A slowly changing magnetic field induces a dipole $(G'/\omega)\,\dot B$, where $G'$ is the optical rotation tensor. The static formula replaces $G'/\omega$ by its limit at $\omega=0$. Panel (b) tests this for one component of an achiral round well, with its origin displaced, and for the trace of twisted H₂O₂ in Hartree–Fock theory. Both have their lowest excitation at 0.239 hartree.

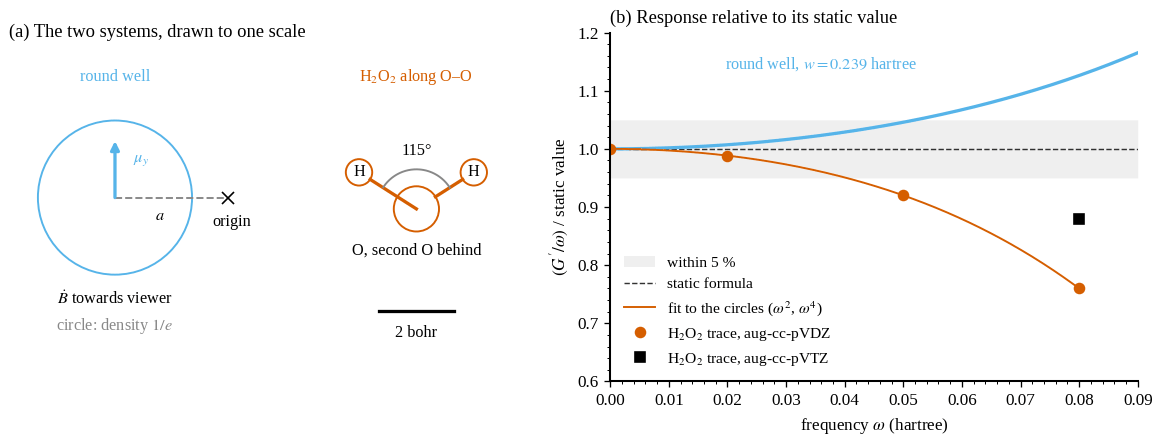

Ratios to the static value, read to ±0.01:

| $\omega$ (hartree) | well | H₂O₂, aug-cc-pVDZ |
|---|---|---|
| 0.02 | 1.01 | 0.99 |
| 0.05 | 1.05 | 0.92 |
| 0.08 | 1.13 | 0.76 |

At 0.08 the molecule has strayed nearly twice as far as the well, so the gap alone doesn't set the range. If all excitations contributed with one sign, the ratio would lie between 1 and the blue curve. The orange points lie below 1: contributions of opposite sign partly cancel, and the small remainder is more sensitive to frequency.

The orange fit leaves the 5 % band near 0.04 hartree (1.14 µm). For aug-cc-pVTZ, read the black square's drop $d$ in percent; quadratic scaling puts the exit at $0.08\sqrt{5/d}$, about 0.05. In both bases, then, neglecting frequency costs at most 5 % up to 0.04 hartree, but more than 10 % at 0.08 (570 nm). The static trace itself is less certain: it grows by half from the first basis to the second.